# Axial null of an unbalanced magnetron: the point-pole assumption

## Statement

A magnetron has a centre pole of flux $F_c$ and a thin outer ring pole of radius $R$ and opposite flux $F_o>F_c$, both in the target plane $z=0$. Write

$$q=\frac{F_o}{F_c},\qquad \lambda=q^{2/3}.$$

If the centre pole is a point, the magnetic field on the axis vanishes at

$$z_0=\frac{R}{\sqrt{\lambda-1}} .$$

If the centre pole is instead a uniform disc of radius $a<R$, the null moves towards the target:

$$\boxed{\,z_N=z_0\left[1-\frac{\lambda a^2}{4R^2}+O\!\left(\frac{a^4}{R^4}\right)\right]\,}$$

The remainder is understood at fixed $q>1$. Since $\lambda-1=R^2/z_0^2$, the relative shift can also be written as

$$\frac{z_N-z_0}{z_0}\simeq-\frac14\left(\frac{a^2}{R^2}+\frac{a^2}{z_0^2}\right).$$

The pole radius is thus compared with two lengths, the ring radius and the distance of the null.

For a titanium target of diameter 50 mm and flux ratio 2, take an assumed ring radius $R=$ 20 mm and an assumed centre-pole radius $a=$ 5 mm. The point-pole null lies at 26.10 mm. The first correction is $-$0.647 mm, or $-$2.48 % of that distance.

## Premises and conventions

The distance $z$ is counted from the target plane into the chamber. Both poles are centred on the axis, and their flux profiles are axisymmetric. $F_c$ and $F_o$ are positive magnitudes of the flux passing between the poles and the half-space $z>0$. The centre pole sends flux into this half-space, and the ring receives flux from it.

The normal field in the plane $z=0$ is zero outside the poles. The half-space contains no magnetized body and no current, so the field of the discharge current is left out. The field decays at infinity. The titanium target is assigned no magnetization, and the null position in this model therefore depends on the pole geometry and the flux ratio.

Under these premises a flux element $dF$ at a point of the plane produces the field of a source radiating into a hemisphere. At distance $r$ its magnitude is $dF/(2\pi r^2)$. This field carries the flux $dF$ through every hemisphere around the element and has no normal component in the rest of the plane, as required.

For an element at distance $\rho$ from the axis, projection onto the axis gives

$$dB_z=\frac{dF}{2\pi}\,\frac{z}{(z^2+\rho^2)^{3/2}} .$$

The transverse components cancel on the axis by symmetry. A zero of $B_z$ there is therefore a zero of the whole field vector.

## Where the assumption enters

All flux of the thin ring sits at $\rho=R$, so its axial field is

$$B_o=-\frac{F_o}{2\pi}\,\frac{z}{(z^2+R^2)^{3/2}} .$$

The point assumption puts all flux of the centre pole at $\rho=0$:

$$B_c=\frac{F_c}{2\pi z^2}.$$

Setting $B_c+B_o=0$ gives

$$\left(1+\frac{R^2}{z^2}\right)^{3/2}=q .$$

Raising both sides to the power $2/3$ yields $R^2/z^2=\lambda-1$, which is the formula for $z_0$.

The assumption is used in one step, the replacement of $(z^2+\rho^2)^{-3/2}$ by $z^{-3}$ for every element of the centre pole. This replacement overestimates the centre field, because each element with $\rho>0$ is farther from the axial point and its field is inclined to the axis.

## Proof of the first correction

Let the centre pole have a flux profile of one sign within $\rho\le a$, and define its mean square radius by

$$m=\frac{1}{F_c}\int \rho^2\,dF .$$

For $a<z$ the field of each element can be expanded:

$$\frac{z}{(z^2+\rho^2)^{3/2}}
=\frac1{z^2}\left[1-\frac{3\rho^2}{2z^2}+O\!\left(\frac{\rho^4}{z^4}\right)\right].$$

Integration over the pole gives

$$B_c=\frac{F_c}{2\pi z^2}\left[1-\frac{3m}{2z^2}+O\!\left(\frac{a^4}{z^4}\right)\right].$$

With $s=R^2/z^2$, the null condition becomes

$$(1+s)^{3/2}\left[1-\frac{3ms}{2R^2}\right]=q+O(a^4/R^4).$$

Divide by the bracket and take the power $2/3$:

$$1+s=\lambda\left[1+\frac{ms}{R^2}\right]+O(a^4/R^4).$$

The point-pole solution is $s_0=\lambda-1$. Inserting it in the small term gives

$$\frac{s}{s_0}=1+\frac{\lambda m}{R^2}+O(a^4/R^4).$$

Because $z=R\,s^{-1/2}$, the relative change of $z$ is minus one half of the relative change of $s$:

$$z_N=z_0\left[1-\frac{\lambda m}{2R^2}+O(a^4/R^4)\right].$$

For a uniform disc, $dF=F_c\,2\rho\,d\rho/a^2$, and hence

$$m=\frac{2}{a^2}\int_0^a\rho^3\,d\rho=\frac{a^2}{2}.$$

This proves the boxed result.

### The same shift as a change of flux ratio

At the null the disc acts as a point pole whose flux is reduced by the fraction $3a^2/(4z_0^2)$. To first order, the flux ratio is raised by the same fraction. Differentiating the point-pole formula gives

$$\frac{d\ln z_0}{d\ln q}=-\frac{\lambda}{3(\lambda-1)} .$$

The product of this sensitivity and the fractional change is

$$-\frac{\lambda}{3(\lambda-1)}\,\frac{3a^2(\lambda-1)}{4R^2}
=-\frac{\lambda a^2}{4R^2},$$

in agreement with the direct expansion. In the setting above, the finite pole shifts the null as much as a rise of the flux ratio by 2.75 % would in the point-pole formula, to first order.

## Existence and direction without expansion

For the uniform disc the integral over the pole can be done in closed form. With $S=\sqrt{z^2+a^2}$,

$$B_c=\frac{F_c}{2\pi}\,\frac{2}{a^2}\left(1-\frac zS\right)
=\frac{F_c}{2\pi}\,\frac{2}{S(S+z)} .$$

The null condition is then $Q(z)=q$, where

$$Q(z)=\frac{2}{S(S+z)}\,\frac{(z^2+R^2)^{3/2}}{z}.$$

Its logarithmic derivative is

$$\frac{d\ln Q}{dz}=\frac{3z}{z^2+R^2}-\frac1z-\frac1S-\frac{z}{S^2}.$$

Since $R>a$, the first term is smaller than $3z/S^2$. Therefore

$$\frac{d\ln Q}{dz}<\frac{2z}{S^2}-\frac1z-\frac1S<0,$$

where the last step uses $z/S^2<1/z$ and $z/S^2<1/S$, both consequences of $z<S$.

The function $Q$ thus falls steadily. It tends to infinity as $z\to0$ and to 1 as $z\to\infty$. Three consequences follow:

- For $q>1$ there is exactly one axial null at finite $z>0$.
- For $q\le1$ there is none. The finite disc radius does not change the balance condition $F_o=F_c$.
- The field has the direction set by the centre pole below the null and the direction set by the ring above it.

The sign of the shift also follows. From $S>z$ one has $2/[S(S+z)]<1/z^2$, so $Q(z_0)<q$. Because $Q$ decreases with $z$, its crossing with $q$ lies below $z_0$.

## The next term for a uniform disc

The second correction measures what the boxed formula leaves out. Put $\varepsilon=a^2/R^2$. The ratio of the disc field to the point field is

$$P=\frac{2z^2}{S(S+z)}
=1-\frac34\varepsilon s+\frac58\varepsilon^2s^2+O(\varepsilon^3),$$

and consequently

$$P^{-2/3}=1+\frac12\varepsilon s-\frac5{48}\varepsilon^2s^2+O(\varepsilon^3).$$

The null condition $1+s=\lambda P^{-2/3}$ is solved by iteration from $s_0=\lambda-1$:

$$\frac{s}{s_0}=1+\frac{\lambda\varepsilon}{2}
+\varepsilon^2\left[\frac{\lambda^2}{4}-\frac{5\lambda(\lambda-1)}{48}\right]+O(\varepsilon^3).$$

Taking the power $-1/2$ gives

$$\frac{z_N}{z_0}=1-\frac{\lambda\varepsilon}{4}
+\frac{\lambda(2\lambda-5)}{96}\,\varepsilon^2+O(\varepsilon^3).$$

## Size in the 50 mm titanium magnetron

The stated size is the target diameter. The flux ratio 2 gives $\lambda=$ 1.587. The ring radius remains 20 mm. The table compares the assumed disc radius of 5 mm with two further assumed radii. The last column is the numerical root of $Q(z)=q$, which uses the closed disc field without expansion.

| Disc radius $a$ (mm) | Point pole $z_0$ (mm) | With first correction (mm) | With two corrections (mm) | Root of $Q=q$ (mm) |
|---:|---:|---:|---:|---:|
| 3 | 26.095 | 25.862 | 25.862 | 25.862 |
| 5 | 26.095 | 25.448 | 25.445 | 25.445 |
| 8 | 26.095 | 24.438 | 24.418 | 24.420 |

For $a=$ 5 mm the full shift is $-$0.6502 mm, and the first correction supplies $-$0.6472 mm of it. These distances belong to the model with its assumed radii.

### Effect of the flux profile

The uniform disc is one choice of profile. The opposite extreme to a point is a pole whose whole flux sits on the rim $\rho=a$. The null condition is then

$$\left(\frac{z^2+R^2}{z^2+a^2}\right)^{3/2}=q,$$

and it has the closed solution

$$z_{\rm rim}=z_0\sqrt{1-\frac{\lambda a^2}{R^2}},\qquad \lambda a^2<R^2 .$$

Its expansion starts with $-\lambda a^2/(2R^2)$, as the general formula requires for $m=a^2$. This is twice the first correction of the uniform disc.

The two extremes bracket every axisymmetric centre pole of one sign within radius $a$. At fixed $z$, the axial field of a flux element decreases with $\rho$. The centre field therefore lies between the rim value and the point value. The ratio of centre to ring field, taken per unit flux, decreases with $z$ for both extremes, so any null must satisfy

$$z_{\rm rim}\le z_N\le z_0 .$$

With the assumed radius of 5 mm, this interval runs from 24.77 mm to 26.10 mm.

The centre-pole radius $a$ is varied in the plot of the null distance, with the flux ratio held at 2 and the ring radius at 20 mm. The null of the uniform disc stays between the point and rim limits, which separate increasingly as the pole widens. The first correction follows the disc root closely over the whole range shown.

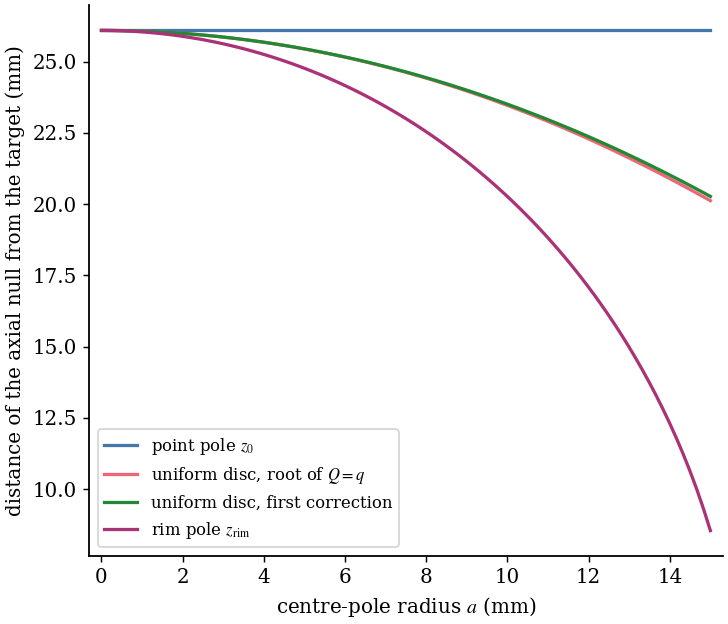

## Dependence on the degree of unbalance

The absolute first-order shift of the disc null is

$$|\Delta z|=\frac{a^2}{4R}\,\frac{\lambda}{\sqrt{\lambda-1}} .$$

Its derivative with respect to $\lambda$ vanishes at $\lambda=2$, that is, at $q=2\sqrt2$. The expression grows without bound both for $\lambda\to1$ and for $\lambda\to\infty$, so this point is its minimum:

$$|\Delta z|_{\min}=\frac{a^2}{2R}.$$

For the assumed radii of the main example the minimum is 0.625 mm, compared with 0.647 mm at flux ratio 2.

As the magnetron becomes balanced, $q\to1^+$ and $s\to0$. At fixed $a/R$, the closed null condition becomes

$$q=1+\frac32\left(1-\frac{a^2}{2R^2}\right)s+O(s^2).$$

The corresponding point-pole condition is $q=1+\tfrac32s_0+O(s_0^2)$. Division gives

$$\lim_{q\to1^+}\frac{z_N}{z_0}=\sqrt{1-\frac{a^2}{2R^2}} .$$

Both null distances go to infinity, while their ratio stays finite. Dropping the point-pole assumption therefore leaves the divergence at balance in place and reduces its prefactor. For the assumed radii of the main example, the limiting ratio is 0.9843.